Loading law for continuous-flow XeF₂ etching of silicon: working notes

1. What I want and what I assume

I want the rate R at which silicon recedes in a reactor that is fed steadily with XeF₂ and pumped steadily, as a function of the silicon area A exposed to the gas. I measure R perpendicular to the local surface, as a length per time. My symbols are:

Q: inflow of XeF₂, in molecules per time
S: pumping speed, in volume of chamber gas per time
V: gas volume of the reactor
n: number density of XeF₂ in the reactor
T, m: gas temperature and mass of one XeF₂ molecule
v: mean molecular speed of XeF₂
s: reaction probability of XeF₂ on silicon
N: number of silicon atoms per volume of solid
A: total silicon area in contact with the gas, summed over all wafers

The premises are these.

(a) The reactor is well mixed. The density n has one value throughout the gas, including the gas next to every exposed silicon surface. The molecules arriving at a surface have the flux of a Maxwell gas at rest with density n and temperature T.

(b) The pump removes a volume S of chamber gas per time, so it takes away Sn molecules of XeF₂ per time. S is fixed.

(c) A XeF₂ molecule that strikes silicon is consumed with probability s, and otherwise returns to the gas unchanged. The value of s is the same on all exposed silicon and does not depend on n. Mask and reactor walls consume no XeF₂.

(d) All consumed fluorine leaves as SiF₄ gas, and all xenon returns to the gas as atoms. The products do not etch silicon and do not turn back into XeF₂. I count the removal of silicon as simultaneous with the consumption of XeF₂.

(e) The feed is pure XeF₂, and Q and T are fixed.

The convention for s matters. It counts consumed XeF₂ molecules per incident XeF₂ molecule. It does not count silicon atoms per incident molecule, which is a number smaller by the factor 2 that I derive in section 3.

2. The flux onto the surface

I put the z axis along the surface normal, pointing from the gas into the solid. With the abbreviation b = m/(2k_BT), the Maxwell distribution of one velocity component is

f(v_z) = √(b/π) exp(−b v_z²).

Molecules with component v_z > 0 cross unit area at the rate n v_z f(v_z) dv_z. The incident flux J is the sum over all positive v_z:

J = n √(b/π) ∫₀^∞ v_z exp(−b v_z²) dv_z
  = n √(b/π) · 1/(2b)
  = n/(2√(πb)).

I want this in terms of the mean speed. The distribution of the speed c is 4π(b/π)^(3/2) c² exp(−bc²), so

v = 4π(b/π)^(3/2) ∫₀^∞ c³ exp(−bc²) dc
  = 4π(b/π)^(3/2) · 1/(2b²)
  = 2/√(πb).

Putting b back gives v = √(8k_BT/(πm)). Comparing the two results, I get

J = nv/4.     (1)

The factor 1/4 thus contains both the restriction to molecules that move towards the surface and the average over their directions.

3. From flux to etch rate

By premise (d) the overall reaction is

Si + 2 XeF₂ → SiF₄ + 2 Xe.

The coefficient 2 follows from counting fluorine: one SiF₄ needs four fluorine atoms, and each XeF₂ brings two. One silicon atom therefore leaves for every two XeF₂ molecules consumed.

Per unit area and time, sJ molecules of XeF₂ are consumed, so sJ/2 silicon atoms leave. In the same time the surface recedes by R per unit time, and the layer that vanishes contains NR atoms per unit area and time. Equating the two counts gives NR = sJ/2, and with (1)

R = s v n/(8N).     (2)

The 8 is the product of the 4 from the flux and the 2 from the stoichiometry. Equation (2) is a local law. It contains no area, so all of the loading effect must enter through n.

4. The balance of XeF₂ in the reactor

The number of XeF₂ molecules in the gas is Vn. It grows through the inflow Q, and it shrinks through the pump, at the rate Sn, and through the reaction, at the rate sJA = s v n A/4. With V and A constant this gives

V dn/dt = Q − K n,   K = S + s v A/4.     (3)

K has the dimension of a pumping speed. The exposed silicon acts as a second pump of speed s v A/4, in parallel with the real one.

Equation (3) is linear, and its solution from a starting density n(0) is

n(t) = Q/K + [n(0) − Q/K] exp(−t/τ),   τ = V/K.     (4)

I check it by insertion. The derivative of (4) times V is −K[n(0) − Q/K] exp(−t/τ), and this equals Q − Kn(t). Since K is positive, the exponential decays from any starting density. The reactor therefore has one steady state, and it is stable:

n = Q/(S + s v A/4).     (5)

The approach to it costs some time. If the reactor starts without XeF₂, n(0) = 0, the rate at time t is R[1 − exp(−t/τ)], where R now stands for the steady rate. Integrating from 0 to t, I find the etched distance

R{t − τ[1 − exp(−t/τ)]}.

Once the exponential has died away this is R(t − τ). Filling the reactor thus delays the etch by τ.

5. The loading law

I insert (5) into (2):

R = (s v/(8N)) · Q/(S + s v A/4).

To bring out the area, I take the factor s v/4 out of the denominator:

S + s v A/4 = (s v/4)·[A + 4S/(s v)].

The factor s v/4 cancels against s v/8 and leaves 1/2. The result is

R = Q / {2N [A + 4S/(s v)]}.     (6)

The second term in the bracket is an area, and I give it a name:

A₀ = 4S/(s v),   R = Q/[2N(A + A₀)].     (7)

A₀ is the silicon area that would consume XeF₂ as fast as the pump removes it, since s v A₀/4 = S. At A = A₀ half of the feed reacts and half is pumped away.

The validity of (6) is that of premises (a) to (e) together with the steady state. In particular Q and S are held fixed while A varies. If a controller changes S to hold the pressure, (6) still gives each steady state, but with the value of S that belongs to it.

6. The two limits and how they combine

For vanishing load, A → 0, equation (7) gives

R_empty = Q/(2N A₀) = s v Q/(8N S).

This is (2) with the density Q/S of the reactor without silicon. The rate is then set by the surface reaction and by the density that the pump permits.

For large load, A/A₀ → ∞, the product RA tends to Q/(2N), so that R approaches

R_supply = Q/(2N A).

Here s and S have dropped out. The rate is set by the supply of fluorine, shared out over the area.

Between the limits I take the reciprocal of (7):

1/R = 2N A₀/Q + 2N A/Q = 1/R_empty + 1/R_supply.     (8)

The times needed per unit depth add, like resistances in series. As a function of A, the reciprocal rate is a straight line with slope 2N/Q and intercept 2N A₀/Q.

7. Utilisation, and what a pressure gauge shows

The fraction of the feed that reacts is

U = (s v n A/4)/Q = (s v A/4)/(S + s v A/4) = A/(A + A₀).     (9)

The number of silicon atoms removed per time is N R A = Q U/2. It stays below Q/2 for every finite load with S > 0, as the stoichiometry demands.

U also governs how sensitive the rate is to A, S and s. The logarithm of (7) is

ln R = ln Q − ln(2N) − ln(A + A₀),

and A₀ is proportional to S/s. Differentiating at fixed T, with the other quantities held, I get

∂ln R/∂ln Q = 1
∂ln R/∂ln A = −A/(A + A₀) = −U
∂ln R/∂ln S = −A₀/(A + A₀) = −(1 − U)
∂ln R/∂ln s = 1 − U.

A small relative change of the open area is passed on to the rate with weight U, and a small relative change of the reaction probability with weight 1 − U. A high utilisation makes the process less sensitive to the surface chemistry and more sensitive to the pattern. The two weights add up to 1, so I cannot lower both by choosing the load.

The total pressure gives access to U if I add one premise: the pumping speed S is the same for XeF₂, Xe and SiF₄. In the steady state each gas then has a density equal to its net supply divided by S:

XeF₂: Q(1 − U)/S
Xe: Q U/S
SiF₄: Q U/(2S).

The sum is Q(1 + U/2)/S, and the ideal gas law gives

p = (k_BT Q/S)(1 + U/2).     (10)

With p_empty = k_BT Q/S for the same flow without exposed silicon, the utilisation is U = 2(p/p_empty − 1). The pressure rises with load although the XeF₂ density falls, because two molecules of XeF₂ are replaced by three product particles.

8. Batches of equal wafers

Let j wafers each expose the area a, so that A = ja. Then

R_j = Q/[2N(ja + A₀)].     (11)

All wafers in the batch etch at this same rate, because by premise (a) they share one density n. This holds even if their open areas differ, since it is the sum of the areas that enters. A densely patterned wafer therefore slows its neighbours as much as it slows itself.

Relative to a single wafer the rate is

R_j/R_1 = (a + A₀)/(ja + A₀).

The wafer output per time of steady etching, for a given etched distance and constant areas, is proportional to jR_j. Treating j as continuous, I find

d/dj [j/(ja + A₀)] = A₀/(ja + A₀)² > 0.

A larger batch thus raises the output although it lowers the rate. The gain has a ceiling, since jR_j tends to Q/(2Na) for large j. To keep the single-wafer rate with j wafers at fixed S, I must multiply the inflow by (ja + A₀)/(a + A₀).

Two runs suffice to find A₀. Suppose that areas A₁ and A₂ give different rates R₁ and R₂ at the same Q, S and T. Equation (7) says that R(A + A₀) has the same value in both runs:

R₁(A₁ + A₀) = R₂(A₂ + A₀).

Solving for A₀ gives

A₀ = (R₂A₂ − R₁A₁)/(R₁ − R₂),     (12)

and the reaction probability follows as s = 4S/(vA₀). Neither N nor Q is needed for this step.

9. Patterned wafers: the area grows during the etch

Under a mask with windows, the silicon recedes in all directions that the gas can reach, so A changes with the etched distance z. I keep premise (a) inside the etched cavities as well: the density next to the silicon under the mask is still n. I also take n at its steady value for the current area. The premise for this is that A changes by a small fraction during one relaxation time τ.

For the pattern I take equal straight slots of width w, and I treat them as two-dimensional, with the same cross-section along their whole length. After a distance z the removed cross-section consists of a rectangle w by z below the window and a quarter disc of radius z under each mask edge. The silicon boundary has the length w + 2·(πz/2) = w + πz. With A_w for the total window area, the exposed area is

A(z) = A_w(1 + πz/w).     (13)

This holds until neighbouring cavities meet. If the windows make up a fraction f of the surface, the slots repeat at the pitch w/f, and the cavities stay apart as long as 2z < w/f − w.

From dz/dt = R and (7),

dt = (2N/Q)[A(z) + A₀] dz.

Integrating from 0 to z gives the etch time, counted from the moment at which the steady density is reached:

t(z) = (2N/Q){A_w[z + πz²/(2w)] + A₀z}.     (14)

Each term has a plain meaning. The term with A_w is the removed silicon volume, and 2N/Q times this volume is the time in which the feed delivers the XeF₂ that it consumes. The term with A₀ is the time in which the feed delivers the XeF₂ that escapes through the pump. The rate falls during the etch, since A(z) in (13) grows while Q and A₀ stay fixed.

10. Numerical illustration: a batch of 25 patterned wafers

I take 25 wafers of diameter 150 mm. Their backs and edges are masked, and on each front a fraction f = 0.1 is open in slots of width w = 20 µm. The settings are Q = 2 × 10¹⁹ molecules per second, S = 0.02 m³/s, V = 0.05 m³ and T = 300 K, and the molecular mass is m = 169.3 amu. Two parameters of the model are assumed: a reaction probability s = 0.01 and a silicon atomic density N = 5 × 10²² cm⁻³. The results below are therefore those of the model.

The mean speed is v = √(8k_BT/(πm)) = 194 m/s. One wafer exposes a = 17.7 cm², and the batch exposes A = 442 cm² at the start. The pump is equivalent to

A₀ = 4S/(s v) = 413 cm².

The loading law (6) then gives the starting rate of the full batch:

R = Q/[2N(A + A₀)] = 2.34 nm/s.

The utilisation is U = 0.517. By (10), with equal pumping speeds for all three gases, the total pressure is 5.21 Pa.

A single wafer in the same flow would start at 4.64 nm/s, which is 1.98 times the batch rate. In return, the full batch has a starting output jR_j that is 12.6 times that of the single wafer.

The full loading law (7) is compared with its two limits, R_empty and R_supply, as the exposed area A varies, with Q = 2 × 10¹⁹ molecules per second, S = 0.02 m³/s, T = 300 K, s = 0.01 and N = 5 × 10²² cm⁻³ held fixed. The rate follows R_empty at small areas and R_supply at large ones. The limits cross at A = A₀ = 413 cm², where the full law gives half of their common value.

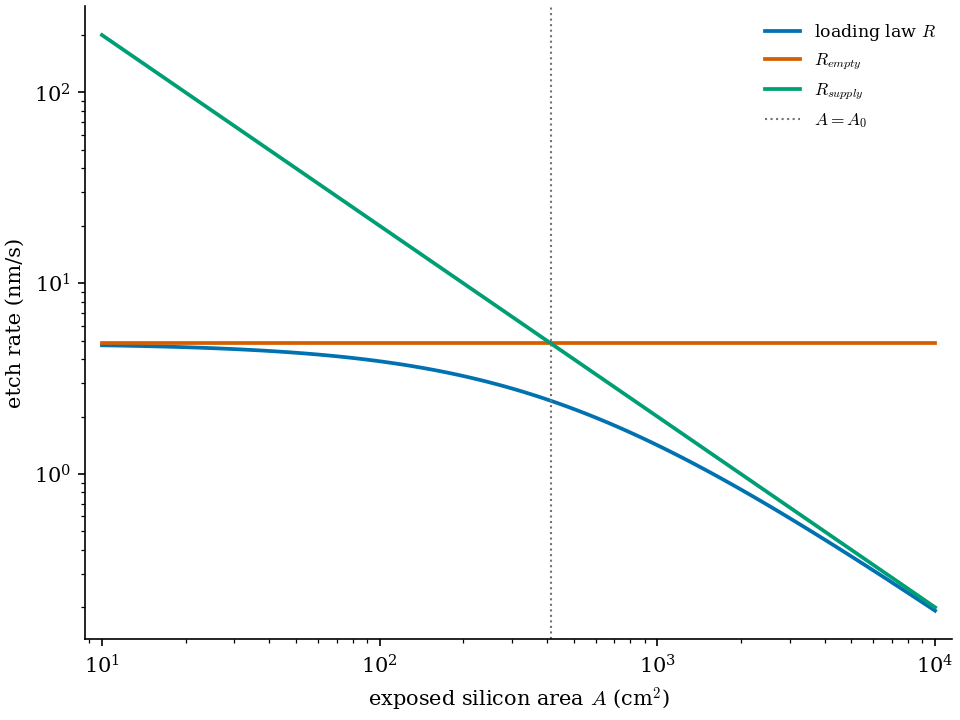

For an etched distance of z = 2 µm I first check the premises of section 9. The relaxation time at the start is τ = 1.21 s, and during it the area grows by the fraction πRτ/w = 4.4 × 10⁻⁴, which is small compared with 1. Neighbouring cavities stay apart, since 2z = 4 µm is less than w/f − w = 180 µm.

Equation (14) gives an etch time of 924 s. Over this time the rate falls from 2.34 nm/s to 2.01 nm/s, because the exposed area has grown by the factor 1 + πz/w = 1.31. Dividing z by the starting rate would have given 855 s, so the undercut adds 69.4 s to the etch of this batch.